## Sharp cavity edges in the inner-spacer dimple

I work in a two-dimensional cross-section. The outer face is the plane $x=0$, gas lies at $x>0$, and one cavity with walls $y=\pm h/2$ opens into this flat face. A conformal film of thickness $T\ge h/2$ fills it. An isotropic etch then removes exactly $T$ and attacks the film alone. I measure the centre recess $R$ from $x=0$ into the cavity, and take the cavity to be deeper than $R$.

**Where the assumption enters.** Conformal growth puts the film surface at distance $T$ from the nearest solid. On the centreline in front of a sharp-edged opening, the nearest solid points are the edges $(0,\pm h/2)$. The surface therefore has a notch at

$$x_0=\sqrt{T^2-h^2/4}.$$

The notch is the lowest point of the gas region, so it is the gas point nearest to any centreline point below it. The etch front on the centreline advances from there by $T$, which gives

$$R_0=T-\sqrt{T^2-h^2/4}.$$

For $T\gg h$ this tends to $h^2/(8T)$. The sharp edge enters through the distance from notch to solid.

**Dropping it.** I now round both edges with radius $\rho$, keeping the face and the walls in place and the cavity deeper than $\rho$. The arcs have their centres at $(-\rho,\pm(h/2+\rho))$. A notch at distance $T$ from an arc is at distance $T+\rho$ from its centre:

$$(x_\rho+\rho)^2+(h/2+\rho)^2=(T+\rho)^2.$$

The film surface still rises from the notch towards both sides, so the etch argument carries over and $R=T-x_\rho$:

$$R=T+\rho-\sqrt{(T+\rho)^2-(h/2+\rho)^2}.$$

The difference of squares factorises:

$$R=T+\rho-\sqrt{(T-h/2)(T+h/2+2\rho)}.$$

Expanding to first order in $\rho$, I get

$$R\approx R_0+\Delta,\qquad \Delta=\rho\left[1-\sqrt{\frac{2T-h}{2T+h}}\right].$$

The square root is below 1, so rounding deepens the dimple. At fixed $T$ the root falls as $h$ grows, so the taller cavity gets the larger $\Delta$. For $T\gg h$, $\Delta$ tends to $\rho h/(2T)$, and $\Delta/R_0$ tends to $4\rho/h$.

**Size for the two cavities.** The heights are 8 nm and 12 nm. One deposition gives both the same $T$, for which I assume 8 nm; I also assume an edge radius of 1 nm for both. The results belong to this model.

| Quantity | $h=$ 8 nm | $h=$ 12 nm |
|---|---:|---:|
| Sharp-edge recess $R_0$ (nm) | 1.07 | 2.71 |
| First correction $\Delta$ (nm) | 0.423 | 0.622 |
| $R_0+\Delta$ (nm) | 1.49 | 3.33 |
| Full rounded-edge $R$ (nm) | 1.52 | 3.34 |
| $\Delta/R_0$ (%) | 39.4 | 23.0 |

The correction is larger in nanometres for the taller cavity, but larger as a fraction of $R_0$ for the shorter one. The recess mismatch between the cavities is 1.64 nm with sharp edges, and the first correction adds 0.199 nm to it. A common edge radius therefore does not cancel when I compare the two spacers.

The full rounded-edge recess $R$ is compared with its first-order form $R_0+\Delta$ as the edge radius $\rho$ varies, for both cavity heights at $T=$ 8 nm. The two agree at small $\rho$; as the radius grows, the full recess rises above the straight line, and the gap is wider for the shorter cavity.

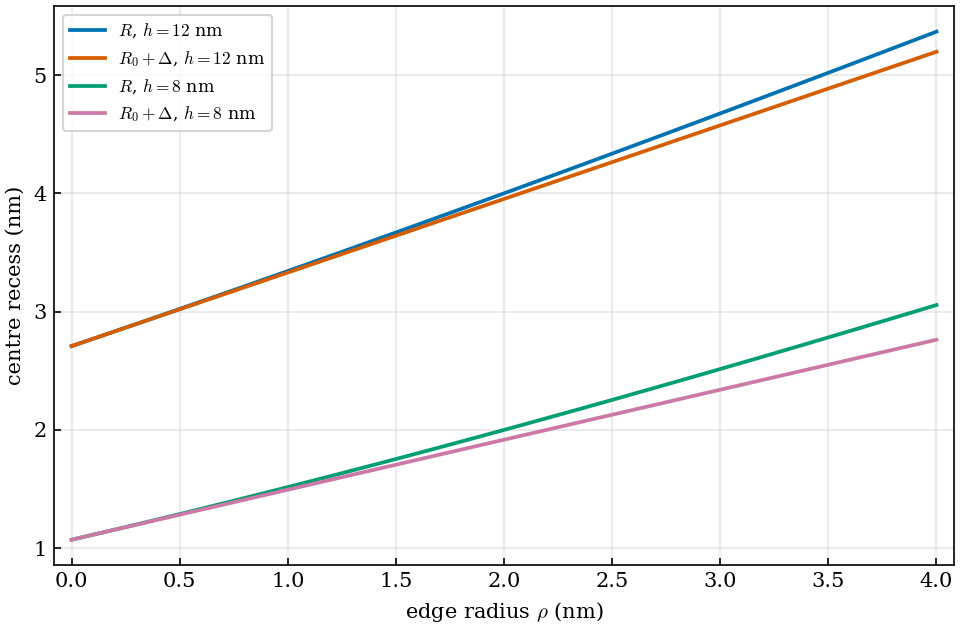

